# How does a small offset in one inverter change the static noise margin of an SRAM cell?

**Question.** I describe an SRAM cell by its butterfly plot: the transfer curve of inverter 1, and the transfer curve of inverter 2 with its axes exchanged. The noise margin is the side of the largest square that fits in the smaller lobe. My cell runs at 1.0 V. After ageing, the curve of one inverter has moved by 30 mV along its input axis, toward lower input voltage, and the other has stayed put. How much margin is lost to first order, and what is the rule if both curves move? I would like to see it derived in two different ways, with the assumptions of each.

---

## Answer

Let $-m$ be the common slope of the two curves at the corners where the largest upper-left square touches them. If the curves shift along their input axes by $d_1$ and $d_2$, the side of that square changes to first order by

$$\boxed{\;\Delta S=\frac{m\,d_1-d_2}{1+m}\;}$$

For a symmetric latch $m=1$, and the cell margin falls by $|d_1-d_2|/2$. With one curve shifted by 30 mV, that is a loss of 15 mV.

### Conventions

Let $x$ be the input voltage of inverter 1 and $y$ its output. Inverter 2 has input $y$ and output $x$. The shifted curves are

$$\text{curve 1: } y=f_1(x-d_1),\qquad \text{curve 2: } x=f_2(y-d_2).$$

A positive $d_i$ moves a curve toward higher input voltage. In the plane with $x$ horizontal and $y$ vertical, curve 1 moves right by $d_1$ and curve 2 moves up by $d_2$. Both functions are smooth, bounded and strictly decreasing. The word line and bit lines are held at fixed voltages, and their effect is contained in $f_1$ and $f_2$.

The unshifted curves cross at three points: two stable states and the metastable point between them. The upper-left lobe belongs to the state with $x$ low and $y$ high. Its upper-right boundary is curve 1 and its lower-left boundary is curve 2. In the lower-right lobe the two curves exchange these roles.

All slopes are $dy/dx$. At a point of curve 2 with slope $-m$, the derivative of the function $f_2$ is therefore $-1/m$.

## Derivation 1: slide a diagonal across the lobe

**Squares as chords.** Draw the line $y=x+u$. It rises while both curves fall, so it meets each curve exactly once. Call the intersections

$$P_1=(x_1,\;x_1+u)\ \text{on curve 1},\qquad P_2=(x_2,\;x_2+u)\ \text{on curve 2}.$$

In the upper-left lobe $x_1>x_2$. The points $P_2$ and $P_1$ are the lower-left and upper-right corners of a square with side

$$L(u)=x_1(u)-x_2(u).$$

This square lies inside the lobe. Curve 1 falls, so everything to the left of and below $P_1$ is on the inner side of curve 1. Curve 2 falls, so everything to the right of and above $P_2$ is on the inner side of curve 2. The largest square has side $S=\max_u L(u)$, where $u$ runs between the metastable point and the stable state. At both ends $L=0$, so the maximum lies in the interior.

**Touching condition.** Let the slopes at $P_1$ and $P_2$ be $-m_1$ and $-m_2$. Moving along curve 1 while $u$ changes gives

$$\frac{dx_1}{du}+1=-m_1\frac{dx_1}{du}
\quad\Rightarrow\quad
\frac{dx_1}{du}=-\frac{1}{1+m_1}.$$

The same step on curve 2 gives $dx_2/du=-1/(1+m_2)$. At the maximum

$$0=\frac{dL}{du}=\frac{1}{1+m_2}-\frac{1}{1+m_1},$$

and therefore $m_1=m_2=m$. The tangents at the two touching corners are parallel.

**Effect of the shifts.** The side now depends on the shifts as well, $L(u;d_1,d_2)$, and so does the position $u^*$ of the maximum. By the chain rule,

$$\frac{dS}{dd_i}=\frac{\partial L}{\partial u}\bigg|_{u^*}\frac{du^*}{dd_i}+\frac{\partial L}{\partial d_i}
=\frac{\partial L}{\partial d_i},$$

because $\partial L/\partial u=0$ at the maximum. This is the envelope theorem. It lets us hold the diagonal fixed and ask how far each intersection moves along it.

On curve 1, $x_1+u=f_1(x_1-d_1)$. At fixed $u$,

$$\frac{\partial x_1}{\partial d_1}=-m\left(\frac{\partial x_1}{\partial d_1}-1\right)
\quad\Rightarrow\quad
\frac{\partial x_1}{\partial d_1}=\frac{m}{1+m}.$$

On curve 2, $x_2=f_2(x_2+u-d_2)$. At fixed $u$,

$$\frac{\partial x_2}{\partial d_2}=-\frac1m\left(\frac{\partial x_2}{\partial d_2}-1\right)
\quad\Rightarrow\quad
\frac{\partial x_2}{\partial d_2}=\frac{1}{1+m}.$$

Since $L=x_1-x_2$,

$$\Delta S=\frac{m}{1+m}\,d_1-\frac{1}{1+m}\,d_2=\frac{m\,d_1-d_2}{1+m}.$$

## Derivation 2: add noise until the stored state disappears

This route works with the circuit equations of the loop and finds the noise voltage at which a stored state ceases to exist.

**The loop with noise.** Put a static voltage source $v$ in series with each inverter input. Choose the polarities that oppose the state with $x$ low and $y$ high: the input of inverter 1 is raised by $v$ and the input of inverter 2 is lowered by $v$. Then

$$y=f_1(x+v-d_1),\qquad x=f_2(y-v-d_2).$$

Here $x$ and $y$ are the inverter outputs. The first equation says that $(x+v,\;y)$ lies on curve 1. The second says that $(x,\;y-v)$ lies on curve 2. These points differ by $(v,v)$, so they are opposite corners of a square with side $v$. The largest $v$ for which the loop has a solution in this lobe is thus the side $S$ of the largest square.

**One equation for the loop.** Eliminating $y$ leaves

$$G(x;v,d_1,d_2)\equiv f_2\big(f_1(x+v-d_1)-v-d_2\big)-x=0.$$

**Condition at the limit.** At the largest tolerable $v$ the derivative $\partial G/\partial x$ must vanish. If it did not, the implicit function theorem would supply a nearby solution for a slightly larger $v$, which contradicts the choice of $v$. So

$$\frac{\partial G}{\partial x}=f_2'f_1'-1=0.$$

The loop gain $f_1'f_2'$ equals 1 there. Writing $f_1'=-m$ gives $f_2'=-1/m$, which means that both curves have slope $-m$ at the corresponding corners.

**Perturbing the limit.** Let the shifts be small, and let the limiting solution move by $\delta x$ and the limiting noise by $\delta v$. The equation $G=0$ continues to hold, so to first order

$$\frac{\partial G}{\partial x}\,\delta x+\frac{\partial G}{\partial v}\,\delta v+\frac{\partial G}{\partial d_1}\,d_1+\frac{\partial G}{\partial d_2}\,d_2=0.$$

The first term drops out because $\partial G/\partial x=0$. The remaining derivatives are

$$\frac{\partial G}{\partial v}=f_2'(f_1'-1)=\frac{1+m}{m},\qquad
\frac{\partial G}{\partial d_1}=-f_2'f_1'=-1,\qquad
\frac{\partial G}{\partial d_2}=-f_2'=\frac1m.$$

Hence

$$\frac{1+m}{m}\,\delta v-d_1+\frac{d_2}{m}=0
\quad\Rightarrow\quad
\delta v=\frac{m\,d_1-d_2}{1+m}.$$

**Why the limit moves smoothly.** The limiting point solves the pair $G=0$, $\partial G/\partial x=0$ for the unknowns $x$ and $v$. At that point the Jacobian determinant of the pair is

$$-\frac{\partial G}{\partial v}\,\frac{\partial^2G}{\partial x^2}.$$

The first factor is nonzero by the result above. If $\partial^2G/\partial x^2\neq0$ as well, the implicit function theorem makes both unknowns differentiable functions of $d_1$ and $d_2$, and the expansion is justified.

## From one square to the cell margin

In the lower-right lobe the corners exchange curves, so the side is $x_2-x_1$. With the common slope there called $-\tilde m$, the intersection shifts from Derivation 1 give

$$\Delta\tilde S=\frac{d_2-\tilde m\,d_1}{1+\tilde m}.$$

**Identical inverters.** Exchanging $x$ and $y$ maps one lobe onto the other and turns a slope $-m$ into $-1/m$. The two unshifted squares are equal, and $\tilde m=1/m$. Therefore

$$\Delta\tilde S=\frac{m\,d_2-d_1}{1+m}.$$

**Symmetric latch.** Suppose the common transfer function also satisfies $f(V-x)=V-f(x)$, with $V$ the supply voltage. The reflection $(x,y)\to(V-y,\,V-x)$ then exchanges the two curves. It preserves $u=y-x$, so it maps each diagonal onto itself and swaps $P_1$ with $P_2$. A slope $-m_1$ becomes $-1/m_1$, hence $m_2=1/m_1$. At the largest square $m_1=m_2$, which forces $m=1$. The two sides change by

$$\Delta S=\frac{d_1-d_2}{2},\qquad \Delta\tilde S=-\frac{d_1-d_2}{2}.$$

The cell margin is the smaller side. Both start at the same value $S_0$, so to first order

$$\min(S,\tilde S)=S_0-\frac{|d_1-d_2|}{2}.$$

An equal shift of both curves has no first-order effect in this case.

## Your aged cell

Take inverter 1 as the aged one: $d_1=-$30 mV and $d_2=0$. For a symmetric latch the upper-left square loses 15 mV and the lower-right square gains the same amount, to first order.

For a complete example, use the model inverter

$$f(x)=\frac V2\left[1-\tanh\frac{2\gamma(x-V_c)}{V}\right],\qquad V_c=\frac V2,$$

with an assumed peak gain $\gamma=$ 5. Its slope is $-\gamma$ at $x=V_c$. It equals $-1$ where $\cosh^2[2\gamma(x-V_c)/V]=\gamma$. Taking the left-hand one of these points as the corner on curve 1, and the right-hand one as the corner on curve 2, gives

$$S_0=\frac V2\left[\sqrt{1-\frac1\gamma}-\frac{\operatorname{arcosh}\sqrt\gamma}{\gamma}\right],$$

which is 302.9 mV.

### The second-order term

For the symmetric latch the next term follows from the curvature at the corners. Let $\kappa=|f''|$ there. The symmetry of $f$ makes $f''=-\kappa$ at the corner on curve 1 and $+\kappa$ at the corner on curve 2. With corner displacements $(\xi_i,\eta_i)$, the curves are to second order

$$\eta_1=-(\xi_1-d_1)-\frac\kappa2(\xi_1-d_1)^2,\qquad
\xi_2=-(\eta_2-d_2)+\frac\kappa2(\eta_2-d_2)^2.$$

Both corners lie on one diagonal, so $\eta_1-\xi_1=\eta_2-\xi_2=w$, and the side changes by $\sigma=\xi_1-\xi_2=\eta_1-\eta_2$. In the quadratic terms the first-order displacements suffice: $\xi_1-d_1=-(w+d_1)/2$ and $\eta_2-d_2=(w-d_2)/2$. Subtracting $\xi_2+\eta_2$ from $\xi_1+\eta_1$ and dividing by 2 yields

$$\sigma(w)=\frac{d_1-d_2}{2}-\frac\kappa4\left[\left(\frac{w+d_1}{2}\right)^2+\left(\frac{w-d_2}{2}\right)^2\right].$$

The maximum is at $w=(d_2-d_1)/2$. With the mean shift $\bar d=(d_1+d_2)/2$,

$$\Delta S=\frac{d_1-d_2}{2}-\frac{\kappa\,\bar d^{\,2}}{8}+\dots$$

The other lobe follows by exchanging the indices 1 and 2, so it has the same quadratic loss. For the model inverter, $\kappa=(4\gamma/V)\sqrt{1-1/\gamma}$.

The last column below comes from a numerical solution of the full corner conditions: each corner on its shifted curve, equal horizontal and vertical separations, and equal slopes.

| Square | Unshifted (mV) | First order (mV) | Through second order (mV) | Full solution (mV) |
|---|---|---|---|---|
| Upper left | 302.9 | 287.9 | 287.3 | 287.3 |
| Lower right | 302.9 | 317.9 | 317.3 | 317.3 |

The upper-left square is the smaller one after ageing, so it sets the margin of this model cell.

The first-order step, which replaces the full corner conditions by a linear change of each side, can be followed to larger shifts of inverter 1, with inverter 2 unshifted, a supply of 1.0 V, a peak gain of 5 and both switching voltages at half the supply before ageing. The plot shows the sides of both squares from the full solution and to first order. At the 30 mV of the aged cell the two nearly coincide, while at larger shifts both full sides fall increasingly below their straight lines, so the first-order rule then underestimates the margin loss.

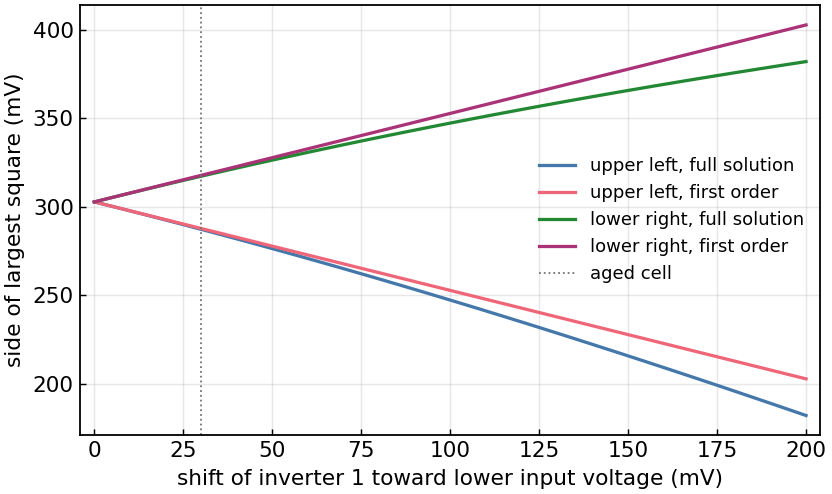

### When identical inverters do not give $m=1$

Keep the same gain, but move the switching voltage of both inverters to an assumed $V_c=$ 0.45 V. The inverters are still identical, so the two unshifted squares are equal. The point symmetry about half the supply is gone, however, and the upper-left square now has $m=$ 1.55.

- If inverter 1 shifts by 30 mV toward lower input voltage, the upper-left square shrinks. The margin loss is $m|d_1|/(1+m)$, or 18.2 mV.
- If it shifts by the same amount toward higher input voltage, the lower-right square shrinks. The margin loss is $|d_1|/(1+m)$, or 11.8 mV.

These are first-order values. In this latch the direction of the shift matters, and the rule $|d_1-d_2|/2$ must be replaced by the formulas with $m$.

## What each route assumes

**Both routes** assume that ageing translates each transfer curve rigidly along its input axis. A change in the shape or output levels of a curve would add further terms. Both are static and keep first-order terms in $d_1$ and $d_2$.

**Derivation 1** assumes:

- continuous, strictly decreasing curves, so that each diagonal defines one chord and the resulting square fits inside the lobe;
- a single largest square in the lobe, with $\partial^2L/\partial u^2<0$, so that its position varies smoothly with the shifts.

**Derivation 2** assumes:

- noise sources of equal magnitude and opposing polarity at the two inputs, which leave the transfer functions themselves unchanged;
- a single limiting solution in the lobe, with $\partial^2G/\partial x^2\neq0$, so that the limiting noise varies smoothly with the shifts;
- negative inverter slopes at that solution, so that $m>0$.

**The step to $|d_1-d_2|/2$** needs more than either derivation: identical inverters before ageing, and a transfer function with point symmetry about half the supply voltage. The first condition makes the two squares equal, and the second makes $m=1$.